\section{Critical lengths for adding one more repeater stage}
\label{app:rep}

A wire of length $L$ is divided into $k$ segments, each driven by a repeater. This appendix derives the length $L_k$ above which $k+1$ segments give a shorter delay than $k$ segments, with the repeater size optimised in both cases.

\subsection{Premises}

\begin{enumerate}
\item The wire is uniform, with constant resistance $r$ and capacitance to ground $c$ per unit length. It has no inductance, no leakage and no coupling to other switching wires.
\item A repeater of size $h$ is a linear element with output resistance $r_0/h$, input capacitance $hc_0$ and parasitic output capacitance $phc_0$. The constants $r_0>0$, $c_0>0$ and $p\ge 0$ describe the repeater of unit size, and $h$ is a continuous positive variable.
\item The chain contains $k\ge1$ repeaters of the same size, the first being the driver of the wire. Each is followed by one segment, and the last segment ends on a receiver of input capacitance $hc_0$. The polarity of the output is not prescribed, so $k$ may be even or odd.
\item Each stage starts from a settled state. When its input crosses half the voltage swing, the repeater applies a full voltage step through its output resistance. The delay of a stage is the time from this step to the half-swing crossing at the far end of its segment. The total delay, counted from the step of the first repeater, is thus the sum of the stage delays.
\item The delay of a stage is taken to be the weighted sum of $RC$ products given in Eq.~\eqref{eq:rep-stage} below, whose terms and weights are constructed in the next two subsections.
\end{enumerate}

\subsection{Time constants of one stage}

For a segment of length $l$, the driver resistance, the parasitic and load capacitances, and the wire resistance and capacitance are
\begin{equation}
R=\frac{r_0}{h},\qquad C_p=phc_0,\qquad C_L=hc_0,\qquad R_w=rl,\qquad C_w=cl .
\label{eq:rep-elements}
\end{equation}
Let $z$ be the distance from the driver, and measure the voltage $v$ from its initial value. Ohm's law, $\partial v/\partial z=-ri$, and charge conservation, $\partial i/\partial z=-c\,\partial v/\partial t$, combine into the diffusion equation
\begin{equation}
\frac{\partial^2 v}{\partial z^2}=rc\,\frac{\partial v}{\partial t}.
\label{eq:rep-diffusion}
\end{equation}
Denote the Laplace transforms of $v$ and $i$ by $V$ and $I$, with transform variable $s$. With $y=1-z/l$ and $q^2=sR_wC_w$, Eq.~\eqref{eq:rep-diffusion} becomes $d^2V/dy^2=q^2V$, and the current is $I=R_w^{-1}\,dV/dy$. At the far end, $y=0$, the voltage is $V_f$ and the load draws the current $sC_LV_f$. The solution with these end values is
\begin{equation}
V(y)=V_f\left[\cosh qy+sR_wC_L\,\frac{\sinh qy}{q}\right].
\end{equation}
The source voltage $V_s$ drives both the line and $C_p$ through $R$, so that $V_s=(1+sRC_p)V(1)+RI(1)$. The transfer function $H=V_f/V_s$ therefore satisfies
\begin{equation}
\begin{split}
\frac{1}{H(s)}={}&(1+sRC_p)\left[\cosh q+sR_wC_L\,\frac{\sinh q}{q}\right]\\
&+sR\left[C_w\,\frac{\sinh q}{q}+C_L\cosh q\right].
\end{split}
\label{eq:rep-transfer}
\end{equation}
Inserting $\cosh q=1+q^2/2+\dots$ and $(\sinh q)/q=1+q^2/6+\dots$ gives $1/H=1+ms+O(s^2)$, where
\begin{equation}
m=R\,(C_p+C_w+C_L)+R_wC_L+\tfrac12R_wC_w .
\label{eq:rep-moment}
\end{equation}
Since $H$ is the Laplace transform of the impulse response and $H(0)=1$, the quantity $m=-H'(0)$ is the mean time of that response, the Elmore delay. Its last term is the wire resistance charging the distributed capacitance of the wire itself. Each of the other terms contains at least one lumped element.

\subsection{Half-swing weights}

The weights that turn these products into half-swing delays are fixed by limiting cases of Eq.~\eqref{eq:rep-transfer}. For $R_w\to0$ it reduces to $1/H=1+ms$ with $m=R(C_p+C_w+C_L)$. For $C_p=0$ and $C_w\to0$ it takes the same form with $m=(R+R_w)C_L$. In both cases the response to a unit step is $1-e^{-t/m}$, which reaches $1/2$ at $t=am$, where
\begin{equation}
a=\ln 2\approx 0.6931.
\label{eq:rep-a}
\end{equation}

For $R=0$ and $C_L=0$ the stage is an open-ended line driven by an ideal step. Let $u$ be the voltage divided by the swing, $\xi=z/l$ and $\theta=t/(R_wC_w)$. Equation~\eqref{eq:rep-diffusion} then reads $\partial u/\partial\theta=\partial^2u/\partial\xi^2$, with $u=1$ at $\xi=0$, $\partial u/\partial\xi=0$ at $\xi=1$, and $u=0$ initially. The deficit $1-u$ is a sum of the modes $\sin(\lambda_n\xi)\,e^{-\lambda_n^2\theta}$, for which the boundary conditions require $\lambda_n=(2n+1)\pi/2$ with $n=0,1,2,\dots$. The sines are orthogonal on the unit interval and have squared norm $1/2$, so the initial deficit of unity has the coefficients $2\int_0^1\sin(\lambda_n\xi)\,d\xi=2/\lambda_n$. At the far end $\sin\lambda_n=(-1)^n$, and
\begin{equation}
u(1,\theta)=1-\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}
\exp\!\left[-\frac{(2n+1)^2\pi^2\theta}{4}\right].
\label{eq:rep-series}
\end{equation}
By the maximum principle for the diffusion equation, this response rises monotonically. It crosses half the swing at $t=bR_wC_w$, where numerical solution of $u(1,b)=1/2$ gives
\begin{equation}
b\approx 0.3787.
\label{eq:rep-b}
\end{equation}

Premise 5 assigns the weight $a$ to the terms of Eq.~\eqref{eq:rep-moment} that contain a lumped element, and replaces the factor $1/2$ of the distributed term by $b$:
\begin{equation}
t_s=a\left[R\,(C_p+C_w+C_L)+R_wC_L\right]+b\,R_wC_w .
\label{eq:rep-stage}
\end{equation}
This expression reproduces the half-swing delay in the three limiting cases just solved. Between them it defines the delay model, to which all results below refer.

\subsection{Delay of the chain and optimum repeater size}

Substituting Eq.~\eqref{eq:rep-elements} into Eq.~\eqref{eq:rep-stage} gives
\begin{equation}
t_s(l)=\tau+a\left(\frac{r_0c}{h}+rc_0h\right)l+b\,rc\,l^2,
\qquad \tau=a\,r_0c_0(1+p).
\label{eq:rep-stage-l}
\end{equation}
The intrinsic stage delay $\tau$ is independent of $h$, because the output resistance falls as $1/h$ while $C_p+C_L$ grows as $h$.

Let the segments have lengths $l_1,\dots,l_k$ adding up to $L$. In the sum of the stage delays, the constant terms give $k\tau$, and the linear terms give a contribution proportional to $L$ however the wire is divided. The quadratic terms contain
\begin{equation}
\sum_{j=1}^{k}l_j^2=\frac{L^2}{k}+\sum_{j=1}^{k}\left(l_j-\frac{L}{k}\right)^2 ,
\end{equation}
which is least for equal segments, $l_j=L/k$. With this division the total delay is
\begin{equation}
T(k,h)=k\tau+aL\left(\frac{r_0c}{h}+rc_0h\right)+\frac{b\,rc\,L^2}{k}.
\label{eq:rep-total}
\end{equation}
The size $h$ enters through the bracket, which can be written as
\begin{equation}
\frac{r_0c}{h}+rc_0h=2\sqrt{r_0c_0rc}+\left(\sqrt{\frac{r_0c}{h}}-\sqrt{rc_0h}\right)^2 .
\end{equation}
The minimum is reached when the square vanishes, at
\begin{equation}
h_*=\sqrt{\frac{r_0c}{rc_0}} .
\label{eq:rep-size}
\end{equation}
This size depends on neither $k$ nor $L$. The least delay attainable with $k$ segments is therefore
\begin{equation}
T_k\equiv T(k,h_*)=k\tau+2aL\sqrt{r_0c_0rc}+\frac{b\,rc\,L^2}{k}.
\label{eq:rep-Tk}
\end{equation}

\subsection{The critical lengths}

The middle term of Eq.~\eqref{eq:rep-Tk} is the same for $k$ and $k+1$ segments and cancels in their difference. Using $1/k-1/(k+1)=1/[k(k+1)]$, we obtain
\begin{equation}
T_{k+1}-T_k=\tau-\frac{b\,rc\,L^2}{k(k+1)} .
\label{eq:rep-difference}
\end{equation}
The added stage costs one intrinsic delay and saves an amount of distributed wire delay that grows as $L^2$. The difference is negative if and only if the saving exceeds the cost. Hence $k+1$ segments are faster than $k$ segments when $L>L_k$, where
\begin{equation}
\boxed{\,L_k=\sqrt{k(k+1)\,\frac{a\,r_0c_0(1+p)}{b\,rc}}\,}
\label{eq:rep-critical}
\end{equation}
with $a\approx 0.69$ and $b\approx 0.38$. At $L=L_k$ the two delays are equal. The middle term of Eq.~\eqref{eq:rep-total} cancels for any size common to the two chains, so the same thresholds hold for a fixed $h\ne h_*$.

It is convenient to define the length $\ell$ at which the distributed delay of a segment equals $\tau$, and to measure the wire in this unit:
\begin{equation}
\ell=\sqrt{\frac{\tau}{b\,rc}},\qquad x=\frac{L}{\ell},\qquad L_k=\ell\sqrt{k(k+1)} .
\label{eq:rep-ell}
\end{equation}
At a threshold the segment length drops from $\ell\sqrt{(k+1)/k}$ to $\ell\sqrt{k/(k+1)}$, two values whose geometric mean is $\ell$.

\subsection{The best whole number of segments}

The difference in Eq.~\eqref{eq:rep-difference} increases with $k$ and tends to $\tau>0$. Once it is non-negative, every further stage lengthens the delay. The comparison of neighbours thus locates the global minimum: $k$ segments are optimal for $L_{k-1}\le L\le L_k$, with $L_0=0$. The smallest optimal count $k_*$ is the least positive integer with $k(k+1)\ge x^2$, and solving the quadratic gives
\begin{equation}
k_*=\left\lceil\frac{\sqrt{1+4x^2}-1}{2}\right\rceil ,
\label{eq:rep-count}
\end{equation}
where $\lceil\cdot\rceil$ denotes rounding up to an integer.

To find the delay incurred by the restriction to whole numbers, write Eq.~\eqref{eq:rep-Tk} as
\begin{equation}
\frac{T_k}{\tau}=k+\frac{x^2}{k}+\gamma x=(2+\gamma)x+\frac{(k-x)^2}{k},
\qquad \gamma=2\sqrt{\frac{a}{b(1+p)}} .
\label{eq:rep-scaled}
\end{equation}
If $k$ were continuous, the minimum would lie at $k=x$ and have the value $T_c=(2+\gamma)\tau x$, linear in $L$. Since $k(k+1)=(k+\tfrac12)^2-\tfrac14$, each threshold lies below the midpoint $x=k+\tfrac12$. Rounding $x$ to the nearest integer therefore gives one segment too few when $\sqrt{k(k+1)}<x<k+\tfrac12$.

The relative excess of $T_k$ over $T_c$ is $(k/x+x/k-2)/(2+\gamma)$. It is convex in $x$, so between two successive thresholds it is largest at one of them. At $L=L_k$ it equals
\begin{equation}
\delta_k=\frac{1}{2+\gamma}\left[\sqrt{4+\frac{1}{k(k+1)}}-2\right],
\label{eq:rep-excess}
\end{equation}
which decreases with $k$. For every $L\ge L_1$, the best chain consequently exceeds $T_c$ by at most the fraction $\delta_1$.

\subsection{Numerical illustration}

Consider a model of an aluminium wire of width $w=1\,\mu\mathrm{m}$ in silicon dioxide. The metal is represented by an assumed resistivity $\rho=0.03\,\Omega\,\mu\mathrm{m}$ and an assumed thickness $d=0.5\,\mu\mathrm{m}$. The oxide and the surrounding grounded conductors are represented by an assumed capacitance per length $c=0.2\,\mathrm{fF}/\mu\mathrm{m}$. For the unit repeater we assume $r_0=10000\,\Omega$, $c_0=3\,\mathrm{fF}$ and $p=0.5$. The values that follow belong to this model.

The wire resistance per length is $r=\rho/(wd)=60\,\Omega/\mathrm{mm}$, and the intrinsic stage delay is $\tau=31.2\,\mathrm{ps}$. Equations~\eqref{eq:rep-size}, \eqref{eq:rep-ell} and \eqref{eq:rep-scaled} give $h_*=105$, $\ell=2.62\,\mathrm{mm}$ and $\gamma=2.21$. The first four thresholds are listed below, with the common delay $T_k=T_{k+1}=\tau\,[2k+1+\gamma\sqrt{k(k+1)}]$ at each and its excess over $T_c$.

\begin{center}
\begin{tabular}{cccc}
\hline
Segments & $L_k$ (mm) & Delay at $L_k$ (ps) & $\delta_k$ (\%)\\
\hline
$1\to2$ & $3.70$ & $191$ & $2.88$\\
$2\to3$ & $6.42$ & $325$ & $0.98$\\
$3\to4$ & $9.07$ & $457$ & $0.49$\\
$4\to5$ & $11.72$ & $589$ & $0.30$\\
\hline
\end{tabular}
\end{center}

A wire of length $L=10\,\mathrm{mm}$ has $x=3.82$ and lies between $L_3$ and $L_4$, so Eq.~\eqref{eq:rep-count} selects four segments. Equation~\eqref{eq:rep-Tk} gives $T_1=749\,\mathrm{ps}$ for the undivided wire, $T_3=508\,\mathrm{ps}$, $T_4=501\,\mathrm{ps}$ and $T_5=510\,\mathrm{ps}$. The fourth stage shortens the delay by $6.7\,\mathrm{ps}$, and a fifth would lengthen it by $8.5\,\mathrm{ps}$.

The distributed wire delay saved by going from $k$ to $k+1$ segments, $b\,rc\,L^2/[k(k+1)]$, is plotted against $L$ on logarithmic axes for $k=1$ to $4$, with $r=60\,\Omega/\mathrm{mm}$ and $c=0.2\,\mathrm{fF}/\mu\mathrm{m}$. Each line crosses the cost of the added stage, $\tau=31.2\,\mathrm{ps}$, at its critical length $L_k$, beyond which that stage shortens the total delay. At $L=10\,\mathrm{mm}$ the first three lines lie above $\tau$ and the fourth lies below it, so four segments are best.

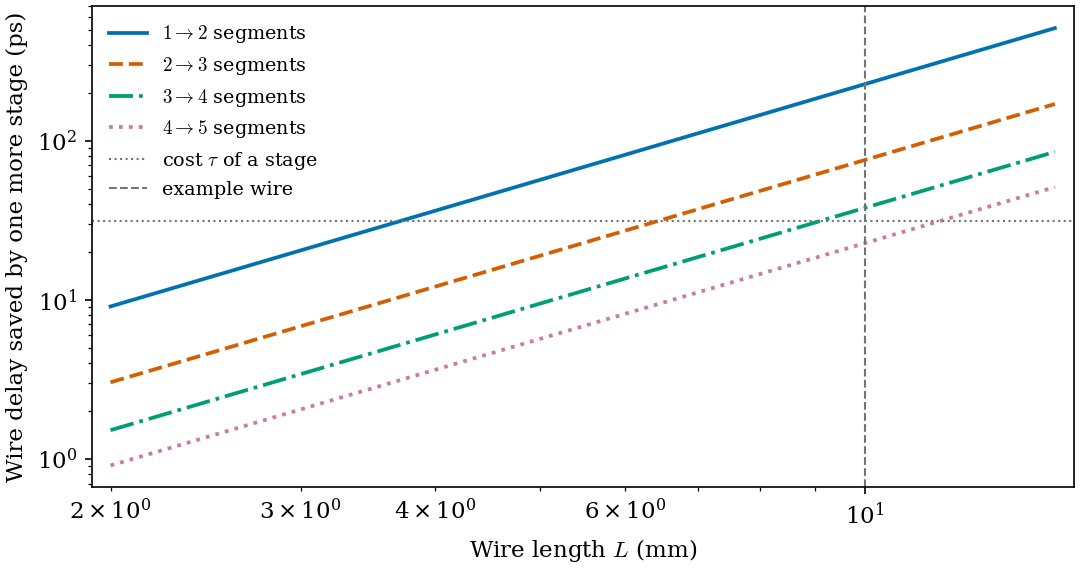

